## Steady growth stress: scaling with growth rate and grain size

**Result.** Tension is positive. A film grows at rate $R$ with constant grain size $L$. Each new grain-boundary segment forms at stress $\sigma_T>0$, relaxes toward $\sigma_C<0$ by atom exchange with the surface while it is in the top layer, and is frozen once covered. The steady stress of each added layer is

$$\sigma=\sigma_C+\Delta\,e^{-x},\qquad \Delta=\sigma_T-\sigma_C,\qquad x=\frac{\beta D}{LR},\qquad \beta=\frac{\kappa M\Omega}{k_BT}.$$

Here $D$ is the surface diffusivity, $\kappa$ a dimensionless exchange coefficient, $M$ the biaxial modulus and $\Omega$ the atomic volume. The stresses $\sigma_T$ and $\sigma_C$ are taken as independent of $L$, $R$ and $T$.

### Dimensional analysis

The nine quantities $\sigma,\sigma_T,\sigma_C,M,k_BT/\Omega,D,L,R$ and the layer height $a$ span three dimensions, so they form six dimensionless groups; $\kappa$ is a further pure number. The exchange kinetics reduce this set to one relation, $(\sigma-\sigma_C)/\Delta=e^{-x}$. Growth rate and grain size enter through the product $LR$, and $a$ cancels.

### Regimes

A star marks the parameter value at which $x=1$, the other parameters being fixed.

| Parameter | Small value | Large value |
|---|---|---|
| $R$ | $\sigma_C+\Delta e^{-R^*/R}$ | $\sigma_T-\Delta R^*/R$ |
| $L$ | $\sigma_C+\Delta e^{-L^*/L}$ | $\sigma_T-\Delta L^*/L$ |
| $p=D$, $\kappa$ or $M$ | $\sigma_T-\Delta p/p^*$ | $\sigma_C+\Delta e^{-p/p^*}$ |

**Stress scales.** Since $\sigma=e^{-x}\sigma_T+(1-e^{-x})\sigma_C$, a small $\sigma_T$ leaves $(1-e^{-x})\sigma_C$ with correction $e^{-x}\sigma_T$. For large $\sigma_T$ the two terms exchange roles. They balance at $\sigma_T=(e^x-1)|\sigma_C|$, where $\sigma=0$.

**Temperature.** Let $\kappa D=K_0e^{-Q/k_BT}$ with $K_0$, $Q>0$ and $M$ fixed. Then $x\propto e^{-Q/k_BT}/T$ vanishes at both temperature limits of the model, and $\sigma\to\sigma_T-\Delta x$ at both. The correction is exponentially small at low $T$ and falls as $1/T$ at high $T$. Between them $x$ peaks, and $\sigma$ is lowest, at $k_BT=Q$.

### Crossovers

- **Steepest change.** $d\sigma/d\ln R=\Delta\,x e^{-x}$ is largest at $x=1$, so $R^*=\beta D/L$. There $\sigma=\sigma_C+\Delta/e$.
- **Zero stress.** $x_0=\ln(1+r)$ with $r=\sigma_T/|\sigma_C|$, so $R_0=R^*/x_0$. For small $r$, $x_0\simeq r-r^2/2$; for large $r$, $x_0\simeq\ln r+1/r$.
- **Width.** Going from one tenth to nine tenths of the step $\Delta$ takes a factor $\ln 10/\ln(10/9)=$ 21.9 in $LR$.

### Electrodeposited nickel

Let all the charge reduce Ni$^{2+}$ to metal. At current density $j$ (taken as a magnitude), $R=j\Omega/(2e)$, where $e$ in this formula and the next is the elementary charge. The atomic volume then cancels from $x$:

$$x=\frac{j^*}{j},\qquad j^*=\frac{2e\,\kappa D\,M}{k_BT\,L}.$$

The model film has its grains' [100] axes along the normal and bulk elastic constants. For zero normal stress, $M=C_{11}+C_{12}-2C_{12}^2/C_{11}$. The compiled room-temperature values $C_{11}=$ 248.1 GPa and $C_{12}=$ 154.9 GPa (Blaschke) give $M=$ 210 GPa.

The bath is at 298 K. Assumed parameters are $\kappa D=$ 1 nm²/s, $\sigma_T=$ 500 MPa and $|\sigma_C|=$ 200 MPa, so the stresses below are the model's.

| $j$ (mA/cm²) | $\sigma$ (MPa), $L=$ 50 nm | $\sigma$ (MPa), $L=$ 200 nm |
|---|---|---|
| 2 | −200 | −188 |
| 8 | −188 | 52.4 |
| 32 | 52.4 | 342 |
| 128 | 342 | 457 |
| $j^*$ | 32.6 mA/cm² | 8.16 mA/cm² |
| zero-stress $j_0$ | 26.1 mA/cm² | 6.51 mA/cm² |

Quadrupling $L$ divides $j^*$ and $j_0$ by four. Each stress in the right column therefore equals the left-column stress one row lower, where that row exists. At the highest current density and larger grain size, the fast-growth form $\sigma_T-\Delta j^*/j$ gives 455 MPa, against 457 MPa from the full expression.

At what current density does the film's stress turn from compressive to tensile, and how does grain size move that point? The plot shows $\sigma$ against $j$ for $L=$ 50 nm and 200 nm, with $T=$ 298 K, $M=$ 210 GPa, $\kappa D=$ 1 nm²/s, $\sigma_T=$ 500 MPa and $\sigma_C=$ −200 MPa held fixed. The sign changes at 26.1 mA/cm² for the smaller grains and at 6.51 mA/cm² for the larger ones, and on the logarithmic axis the two curves are the same shape, shifted sideways.

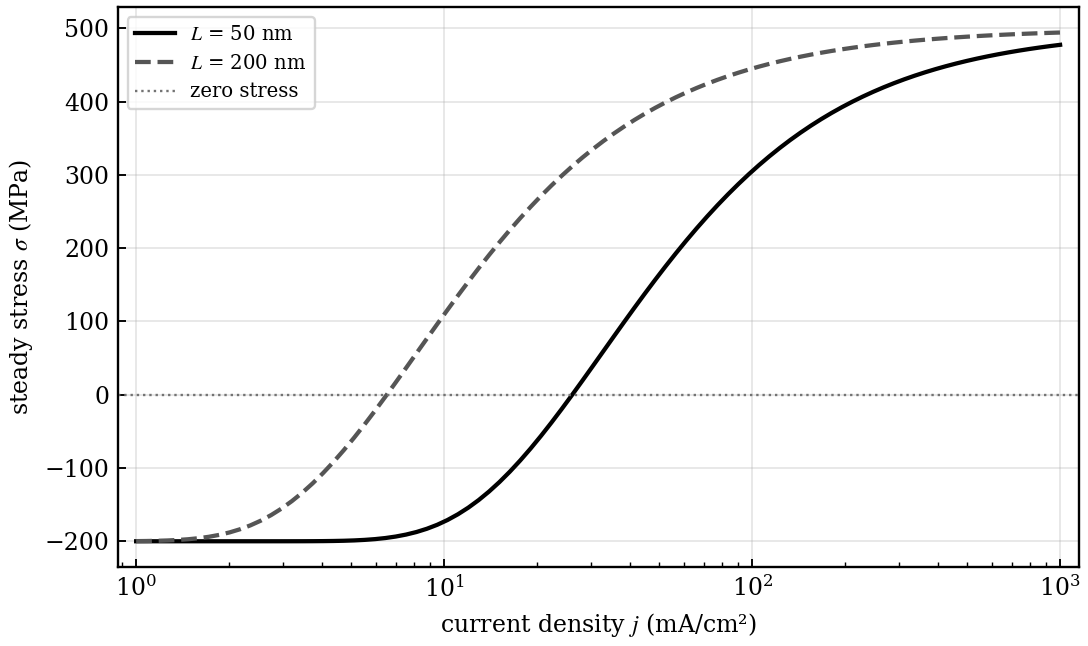

### Proofs

**Relaxation law.** Let $n$ be the fraction of an atomic row, of width $a$, inserted at each boundary in the top layer. Equal insertion along both in-plane directions changes the strain by $-na/L$, hence

$$\sigma=\sigma_T-\frac{Ma}{L}\,n .$$

A boundary atom has chemical potential $\mu_0-\Omega\sigma$ and a surface atom $\mu_s$. Their difference is $\mu_s-\mu_0+\Omega\sigma=\Omega(\sigma-\sigma_C)$, with $\sigma_C=(\mu_0-\mu_s)/\Omega$. Exchange is taken as linear in this difference:

$$\frac{dn}{dt}=\frac{\kappa D}{a^2}\,\frac{\Omega(\sigma-\sigma_C)}{k_BT}.$$

Differentiating the stress and inserting this rate gives

$$\frac{d\sigma}{dt}=-\frac{\sigma-\sigma_C}{\tau},\qquad \tau=\frac{L\,a\,k_BT}{\kappa D M\Omega}.$$

The segment stays in the top layer for $a/R$. Integration from $\sigma_T$ over that time gives the factor $e^{-a/(R\tau)}=e^{-x}$, in which $a$ has cancelled.

**Fast growth.** For $x>0$, $0<e^{-x}-(1-x)<x^2/2$. The linear form thus lies below $\sigma$ by less than $\Delta x^2/2$.

**Slow growth.** For every power $m$, $R^{-m}e^{-R^*/R}\to0$ as $R\to0^+$. The departure from $\sigma_C$ is therefore smaller than any power of $R$.

**Crossovers.** The derivative of $xe^{-x}$ is $(1-x)e^{-x}$, which changes from positive to negative at $x=1$. Setting $\sigma=0$ gives $e^{x_0}=\Delta/|\sigma_C|=1+r$. The levels $e^{-x}=1/10$ and $9/10$ lie at $x=\ln10$ and $\ln(10/9)$, whose ratio is the stated width.

**Temperature.** $d\ln x/d\ln T=Q/(k_BT)-1$ changes from positive to negative at $k_BT=Q$.